\section*{Refraction shift of the Bragg peak: a Mo/Si mirror in two orders}

\subsection*{Problem}

A thick, periodic model mirror has alternating Mo and Si layers parallel to its surface. The period is $d=$ 7~nm, and Mo fills the fraction $\Gamma=$ 0.4 of it. The X-ray wavelength in vacuum is $\lambda=$ 0.154~nm. The assumed electric susceptibilities of the layers are $\chi_{\mathrm{Mo}}=-$60~ppm and $\chi_{\mathrm{Si}}=-$15~ppm, where 1~ppm $=10^{-6}$. Absorption is set to zero, and the electric field is perpendicular to the plane of incidence.

\begin{enumerate}
\item[(a)] Derive the shift of the reflection centre from the kinematic angle, to first order in the mean susceptibility $\chi_0$.
\item[(b)] Find the centres of orders $m=1$ and $m=2$, with and without the first-order expansion.
\item[(c)] A second mirror, with unknown period and mean susceptibility, has its centres at $\theta_1=$ 0.72$^\circ$ and $\theta_2=$ 1.31$^\circ$ at the same wavelength. Find both unknowns.
\end{enumerate}

\textbf{Conventions.} The angle $\theta$ is measured in vacuum from the reflecting planes, and $k=2\pi/\lambda$. The relative permittivity is $1+\chi$, with $\chi_0<0$. The kinematic angle obeys $\sin\theta_B=m\lambda/(2d)$. The centre of a reflection is the point where the incident and diffracted waves inside the medium satisfy the Bragg condition. Step 3 shows that for the mirror this is the midpoint of total reflection on a scale of $\sin^2\theta$.

\subsection*{Solution}

\subsubsection*{Step 1: the shift for any orientation of the planes}

Let $\hat{\mathbf n}$ be the inward surface normal, $\mathbf K_0$ the incident wavevector in vacuum and $\mathbf h$ the reciprocal vector, with $|\mathbf h|=2\pi m/d=2k\sin\theta_B$. At the kinematic angle define
\begin{equation}
\gamma_0=\frac{\hat{\mathbf n}\cdot\mathbf K_0}{k},\qquad
\gamma_h=\frac{\hat{\mathbf n}\cdot(\mathbf K_0+\mathbf h)}{k},\qquad
\gamma=\frac{\gamma_h}{\gamma_0}.
\end{equation}
The surface conserves the tangential wavevector. Inside, the squared wavenumber is $k^2(1+\chi_0)$, so for $|\chi_0|\ll\gamma_0^2$ the first-order internal wavevector is
\begin{equation}
\mathbf k_0=\mathbf K_0+\frac{k\chi_0}{2\gamma_0}\,\hat{\mathbf n}.
\end{equation}
The internal Bragg condition $|\mathbf k_0+\mathbf h|=|\mathbf k_0|$ means $2\mathbf k_0\cdot\mathbf h+h^2=0$. With $\mathbf K_0\cdot\mathbf h=-kh\sin\theta$ and $\hat{\mathbf n}\cdot\mathbf h=k(\gamma_h-\gamma_0)$ it becomes
\begin{equation}
4k^2\sin\theta_B(\sin\theta_B-\sin\theta)+k^2\chi_0(\gamma-1)=0.
\end{equation}
To first order in $\Delta\theta=\theta-\theta_B$ the first term is $-2k^2\sin(2\theta_B)\,\Delta\theta$. Hence
\begin{equation}
\Delta\theta=\frac{|\chi_0|\,(1-\gamma)}{2\sin 2\theta_B}.
\label{eq:general}
\end{equation}
In symmetric Laue geometry $\gamma=1$, and the shift vanishes at this order. In symmetric Bragg geometry, which is that of the mirror, $\gamma=-1$ and
\begin{equation}
\Delta\theta=\frac{|\chi_0|}{\sin 2\theta_B}.
\label{eq:linear}
\end{equation}

\subsubsection*{Step 2: the mirror without expansion}

For planes parallel to the surface, the internal normal wavenumber is $k\sqrt{\sin^2\theta-|\chi_0|}$. The Bragg condition sets it to $\pi m/d$, which gives
\begin{equation}
\sin^2\theta_m=\left(\frac{m\lambda}{2d}\right)^2+|\chi_0|.
\label{eq:full}
\end{equation}
Since $\mathrm d(\sin^2\theta)=\sin 2\theta\,\mathrm d\theta$, the first-order form of \eqref{eq:full} is \eqref{eq:linear}. With $\delta=|\chi_0|/2$, the same condition to first order in $\delta$ reads
\begin{equation}
m\lambda=2d\sin\theta_m\left(1-\frac{\delta}{\sin^2\theta_m}\right).
\end{equation}

\subsubsection*{Step 3: why this is the centre}

Write the field as $e^{ikx\cos\theta}E(z)$, with $z$ along the normal. For the chosen polarisation
\begin{equation}
E''+k^2\left[\sin^2\theta+\chi(z)\right]E=0.
\end{equation}
Let $G=2\pi m/d$, and let $\chi_m$ be the Fourier coefficient of $\chi(z)$ at $G$. Keep two waves, $E=Ae^{iqz}+Be^{i(q-G)z}$, and set
\begin{equation}
q=\frac G2+\kappa,\quad P^2=k^2(\sin^2\theta-|\chi_0|),\quad u=P^2-\frac{G^2}{4},\quad w=k^2|\chi_m|.
\end{equation}
The two linear equations for $A$ and $B$ have a nonzero solution when
\begin{equation}
\kappa^4-(2u+G^2)\kappa^2+u^2-w^2=0.
\end{equation}
For $P^2>0$ the discriminant, $4G^2P^2+4w^2$, is positive, so both roots for $\kappa^2$ are real. The larger root exceeds half their sum, $P^2+G^2/4$. It therefore lies outside $|\kappa|<G/2$, the range around $q=G/2$ that the two waves describe. The smaller root has the sign of $u^2-w^2$. For $|u|<w$ it is negative, the field decays into the thick mirror, and reflection is total. The midpoint of this band is $u=0$, which is \eqref{eq:full}.

The layers also allow a check that keeps all waves. With $p_j=k\sqrt{\sin^2\theta+\chi_j}$ and layer thicknesses $t_j$, continuity of $E$ and $E'$ gives the Bloch wavenumber $q$ from
\begin{equation}
\cos qd=\cos p_1t_1\cos p_2t_2-\frac12\left(\frac{p_1}{p_2}+\frac{p_2}{p_1}\right)\sin p_1t_1\sin p_2t_2 .
\end{equation}
The band edges of order $m$ lie where the right side equals $(-1)^m$. Measured from $\sin^2\theta_B$, the midpoints are 32.8~ppm for $m=1$ and 33.2~ppm for $m=2$. Both agree with the value of $|\chi_0|$ found below to within 2 percent.

\subsubsection*{Step 4: numbers for (b)}

The mean susceptibility is weighted by thickness:
\begin{equation}
|\chi_0|=\Gamma|\chi_{\mathrm{Mo}}|+(1-\Gamma)|\chi_{\mathrm{Si}}|
=33\ \text{ppm}.
\end{equation}
For the first order,
\begin{equation}
\sin\theta_B=\frac{0.154\ \text{nm}}{2\times 7\ \text{nm}}=0.0110,
\qquad \theta_B=0.6303^\circ .
\end{equation}
Equation \eqref{eq:linear} then gives $\Delta\theta=$ 1.50~mrad, or 0.0859$^\circ$. In \eqref{eq:full} the two terms are 121~ppm and 33~ppm, so $\theta_1=$ 0.7110$^\circ$. The second order follows in the same way:

\begin{center}
\begin{tabular}{ccccc}
$m$ & $\theta_B$ (deg) & $\theta_m$ from \eqref{eq:full} (deg) & $\theta_m-\theta_B$ (deg) & $\Delta\theta$ from \eqref{eq:linear} (deg)\\
\hline
1 & 0.6303 & 0.7110 & 0.0808 & 0.0859\\
2 & 1.2606 & 1.3029 & 0.0423 & 0.0430
\end{tabular}
\end{center}

Both peaks move to larger angles. The first-order formula overestimates the shift by 6.4\% for $m=1$ and by 1.7\% for $m=2$. Its expansion parameter $|\chi_0|/\sin^2\theta_B$ falls as $1/m^2$.

The period $d$ is varied in the figure, which shows the shifts from \eqref{eq:full} and \eqref{eq:linear} for both orders at fixed $\lambda=$ 0.154~nm and $|\chi_0|=$ 33~ppm. All shifts grow with $d$, and the first-order formula increasingly overestimates them, more strongly for $m=1$ than for $m=2$.

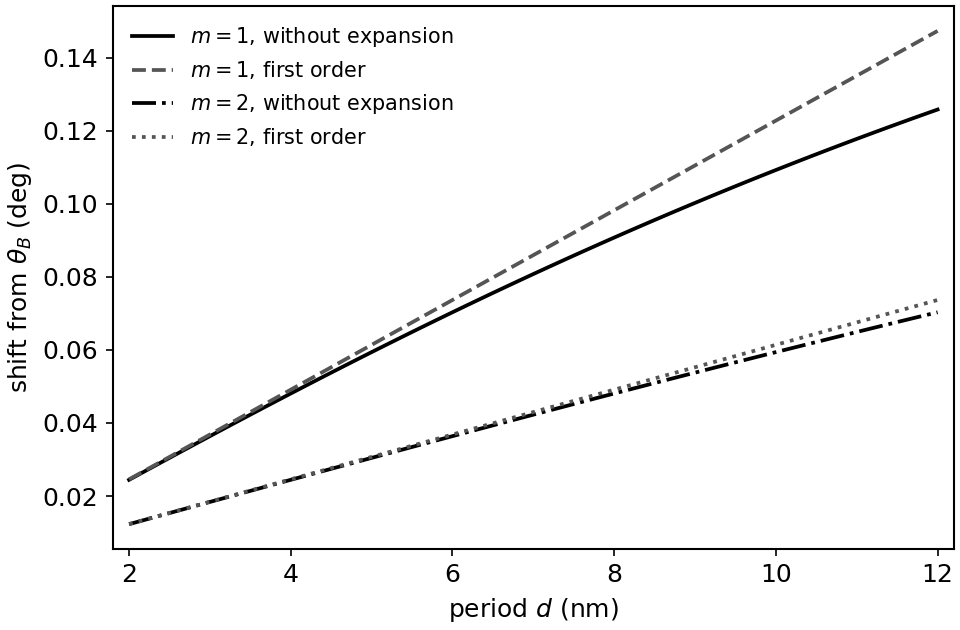

\subsubsection*{Step 5: period and susceptibility for (c)}

Write \eqref{eq:full} for $m=1$ and $m=2$. Subtraction removes $|\chi_0|$:
\begin{equation}
d=\frac{\lambda}{2}\sqrt{\frac{3}{\sin^2\theta_2-\sin^2\theta_1}}
=6.98\ \text{nm}.
\end{equation}
Four times the first equation minus the second removes $d$:
\begin{equation}
|\chi_0|=\frac{4\sin^2\theta_1-\sin^2\theta_2}{3}
=36.3\ \text{ppm}.
\end{equation}
If refraction were ignored, $m\lambda/(2\sin\theta_m)$ would give a period of 6.13~nm from the first order and 6.74~nm from the second. Both are too small, because \eqref{eq:full} makes $\sin\theta_m$ larger than $m\lambda/(2d)$. The two orders together give the period without prior knowledge of $\chi_0$.